# Appendix: A two-level model of charge transfer across a polar film

## A.1 The continuum statement

A polar film of thickness $t$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ lies on a nonpolar substrate. We use SI units with $e>0$, and the $z$ axis points from the interface at $z=0$ to the free surface at $z=t$. The film carries a bound charge $+e/(2a^2)$ per unit area at the interface and the opposite charge at the surface, where $a$ is the lattice constant.

Electrons can move from filled donor states at the surface to empty acceptor states at the interface. At equal electrostatic potential the acceptor states lie above the donor states by the available band offset energy $D>0$. The premises are zero temperature, a linear dielectric, no field outside the film, and states that give or accept charge at a fixed energy.

When $n_s$ electrons per unit area have moved, Gauss's law gives the uniform field

$$
\bar F=\frac{e}{\varepsilon}\left(\frac{1}{2a^2}-n_s\right). \tag{A1}
$$

The electrostatic energy of an electron is then higher at the surface than at the interface by $e\bar Ft$. No electron moves if this rise, evaluated at $n_s=0$, is below $D$. In a thicker film the transfer proceeds until $e\bar Ft=D$. Hence

$$
t_c=\frac{2a^2\varepsilon D}{e^2},\qquad
n_s=\frac{1}{2a^2}\left(1-\frac{t_c}{t}\right)\quad\text{for } t>t_c, \tag{A2}
$$

and $n_s=0$ for $t\le t_c$. The model below yields Eq. (A2) from integer ionic charges and two electronic levels, without assuming the half charge at the interface.

## A.2 Charged planes and two levels

We represent LaInO₃ on BaSnO₃ by two cubic perovskites with a common lattice constant $a$, stacked along [001]. The model assigns the formal charges La³⁺, In³⁺, Ba²⁺, Sn⁴⁺ and O²⁻. The BaO and SnO₂ planes are then neutral, while LaO carries $+e$ and InO₂ carries $-e$ per in-plane cell of area $a^2$.

The substrate ends with an SnO₂ plane at $z=0$. A film of $N$ unit cells adds $2N$ planes at $z_j=ja/2$, beginning with LaO and ending with InO₂ at $t=Na$. In the ideal unrelaxed limit the planes keep these positions and contain no defects. Each plane is treated as a uniformly charged sheet, and all screening is represented by the constant $\varepsilon$.

Each in-plane cell has two spin-degenerate levels, with no dispersion and no hopping between them:

- The donor level, initially full, lies in the top InO₂ plane and stands for the valence-band edge of the film.
- The acceptor level, initially empty, lies in the SnO₂ plane at $z=0$ and stands for the conduction-band edge of the substrate.

With this choice $D=E_g-\Delta E_c$, where $E_g$ is the gap of the film and $\Delta E_c$ is the height of its conduction-band edge above that of the substrate.

The single variable is the mean number $x=n_sa^2$ of electrons transferred per in-plane cell, with $0\le x\le2$. The planes carry the following charges.

| Plane | Index $j$ | Charge per cell, in units of $e$ |
|---|---|---|
| Interface SnO₂ | $0$ | $-x$ |
| LaO | $1,3,\dots,2N-1$ | $+1$ |
| Inner InO₂ | even, $0<j<2N$ | $-1$ |
| Top InO₂ | $2N$ | $-1+x$ |

The smallest stack, $N=1$, has three planes. The charges sum to zero for every $N$, so a vanishing field in the substrate implies a vanishing field above the surface.

## A.3 Solution in closed form

By Gauss's law, the field between two adjacent planes is the total charge per unit area below them divided by $\varepsilon$. It alternates between a value $F_1$ just below each LaO plane and a value $F_2$ just above it:

$$
F_1=-\frac{e\,x}{\varepsilon a^2},\qquad F_2=\frac{e\,(1-x)}{\varepsilon a^2}. \tag{A3}
$$

Each value holds in $N$ gaps of width $a/2$. The electrostatic energy of an electron therefore rises from the interface to the surface by

$$
eN\frac a2\,(F_1+F_2)=Nu\left(\frac12-x\right),\qquad u\equiv\frac{e^2}{\varepsilon a}. \tag{A4}
$$

The energy density $\varepsilon F^2/2$ gives a field energy per in-plane cell of

$$
U(x)=N\,\frac{\varepsilon a^3}{4}\left(F_1^2+F_2^2\right)=\frac{Nu}{4}\left[x^2+(1-x)^2\right].
$$

Adding the cost $D$ of each transferred electron gives the total energy

$$
E(x)=Dx+\frac{Nu}{2}\left[\left(x-\frac12\right)^2+\frac14\right]. \tag{A5}
$$

Its derivative is

$$
\Delta(x)\equiv\frac{dE}{dx}=D-Nu\left(\frac12-x\right). \tag{A6}
$$

By Eq. (A4), $\Delta$ is the height of the acceptor level above the donor level, including their electrostatic shifts.

Since $d^2E/dx^2=Nu>0$, the energy has a single minimum on the allowed interval. The minimum lies at $x=0$ as long as $\Delta(0)\ge0$, that is, for $N\le N_c$ with

$$
N_c=\frac{2D}{u}. \tag{A7}
$$

In this range the levels are separated by $\Delta=D(1-N/N_c)$. For $N>N_c$ the minimum is at $\Delta=0$, which gives

$$
x=\frac12\left(1-\frac{N_c}{N}\right),\qquad
E(x)-E(0)=-\frac{Nu}{8}\left(1-\frac{N_c}{N}\right)^2. \tag{A8}
$$

This solution satisfies $0<x<1/2$, so the upper bound on $x$ is not reached. Both levels are partly filled and lie at the Fermi energy.

## A.4 Comparison with the continuum statement

Substituting $t=Na$ and $n_s=x/a^2$ in Eqs. (A7) and (A8) gives

$$
N_ca=\frac{2a^2\varepsilon D}{e^2}=t_c,\qquad
\frac{x}{a^2}=\frac{1}{2a^2}\left(1-\frac{t_c}{t}\right).
$$

The model thus reproduces Eq. (A2) for every integer $N\ge1$. The reason appears when Eq. (A3) is written in terms of Eq. (A1):

$$
F_1=\bar F-\frac{e}{2\varepsilon a^2},\qquad F_2=\bar F+\frac{e}{2\varepsilon a^2}.
$$

The continuum field is the average of the two fields. The bound charge $e/(2a^2)$ arises because the field of a full ionic charge fills half of each cell.

The alternating part of the field averages to zero over a cell and drops out of the potential difference. It adds $Nu/8$ to the continuum field energy $\varepsilon\bar F^2a^2t/2$. This term is independent of $x$ and does not move the minimum. Because the thickness changes in steps of $a$, the first film with transferred charge has $\lfloor N_c\rfloor+1$ cells.

## A.5 Numerical example

We take the assumed model parameters $a=$ 0.4 nm, $\varepsilon_r=$ 25 and $D=$ 3 eV. All values below are results of the model with these parameters.

The energy scale is $u=$ 1.81 eV, and the mean field before transfer is 2.26 V/nm. The threshold is $N_c=$ 3.32, or $t_c=$ 1.33 nm, so transfer first occurs in the film of 4 cells. In the table, $\Delta$ and $x$ come from the two-level model, while $n_s$ and $\bar F$ come from Eqs. (A2) and (A1).

| $N$ | $t$ (nm) | $\Delta$ (eV) | $x$ | $n_s$ (cm⁻²) | $\bar F$ (V/nm) |
|---|---|---|---|---|---|
| 1 | 0.4 | 2.10 | 0 | 0 | 2.26 |
| 3 | 1.20 | 0.286 | 0 | 0 | 2.26 |
| 4 | 1.60 | 0 | 0.0855 | 5.35 × 10¹³ | 1.88 |
| 6 | 2.40 | 0 | 0.224 | 1.40 × 10¹⁴ | 1.25 |
| 10 | 4 | 0 | 0.334 | 2.09 × 10¹⁴ | 0.750 |
| 20 | 8 | 0 | 0.417 | 2.61 × 10¹⁴ | 0.375 |

Every row satisfies $n_s=x/a^2$. Above the threshold the mean field falls as $D/(et)$. The density reaches half of its limit at $t=2t_c$ and tends to $1/(2a^2)=$ 3.125 × 10¹⁴ cm⁻² as $t\to\infty$.

The critical thickness is proportional to $\varepsilon$. With weaker screening, an assumed $\varepsilon_r=$ 5, it falls to 0.265 nm, which is less than $a$. The three-plane stack then already transfers $x=$ 0.168 electrons per cell.

## A.6 The premise of a fixed acceptor energy

To find what the dispersionless acceptor contributes to Eq. (A2), we replace it by one parabolic two-dimensional band in the plane $z=0$, with its bottom at the former level. For an effective mass $m^*$ the density of states per unit area, including spin, is $g=m^*/(\pi\hbar^2)$. Filling the band adds $x^2/(2ga^2)$ to Eq. (A5), and the condition for an interior minimum becomes

$$
D-Nu\left(\frac12-x\right)+\frac{x}{ga^2}=0.
$$

The new term vanishes at $x=0$, so $t_c$ is unchanged. For $t>t_c$ the density is

$$
n_s=\frac{1}{2a^2}\,\frac{t-t_c}{t+\lambda},\qquad \lambda=\frac{\varepsilon}{e^2g}. \tag{A9}
$$

This is the density of Eq. (A2) multiplied by $t/(t+\lambda)$. With $\varepsilon_r=$ 25 and an assumed $m^*$ of 0.4 electron masses, $\lambda=$ 0.827 nm. The density is then 3.52 × 10¹³ cm⁻² for $N=4$ and 1.73 × 10¹⁴ cm⁻² for $N=10$, which are fractions 0.659 and 0.829 of the ideal values. The critical thickness in Eq. (A2) holds for any $g>0$, and the ideal density is the limit $\lambda/t\to0$ of Eq. (A9).

Both curves of $n_s$ against $t$ leave zero at the same thickness, $t_c=$ 1.33 nm, but the density for the parabolic band then rises more slowly toward the common limit $1/(2a^2)$. They are drawn for $a=$ 0.4 nm, $\varepsilon_r=$ 25 and $D=$ 3 eV, with $m^*$ equal to 0.4 electron masses for the band. The points are the two-level values $x/a^2$ for the films in the table and lie on the curve of Eq. (A2).

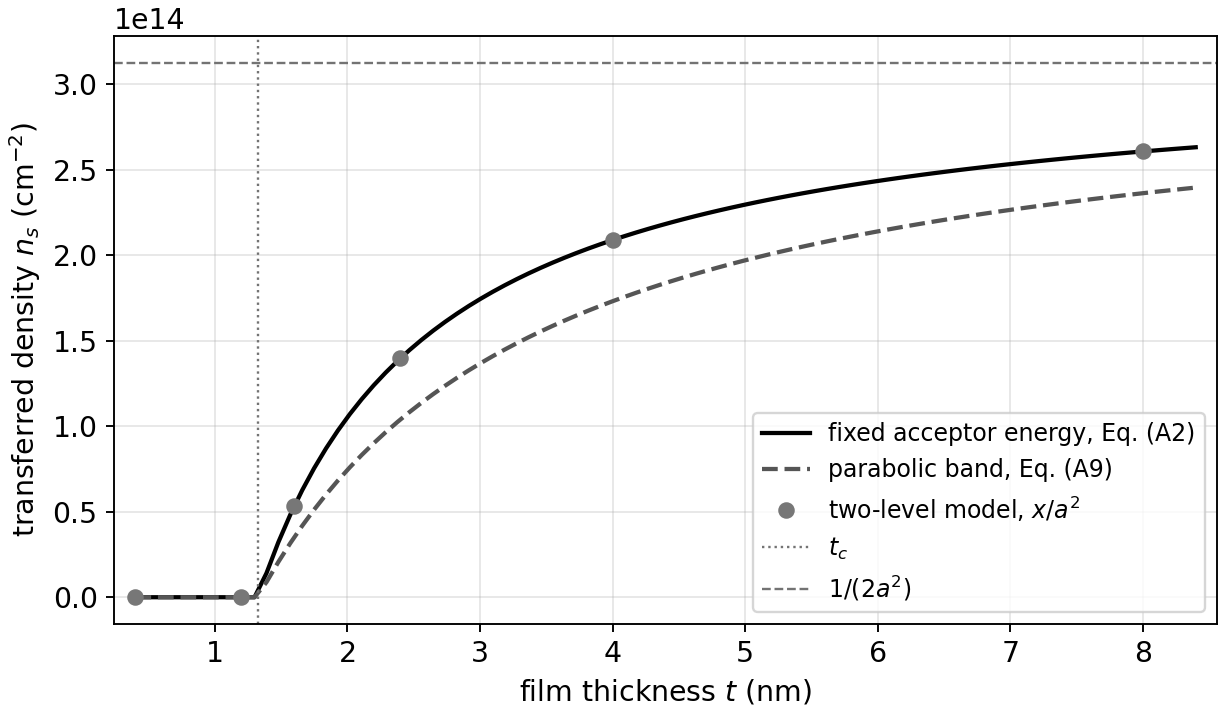

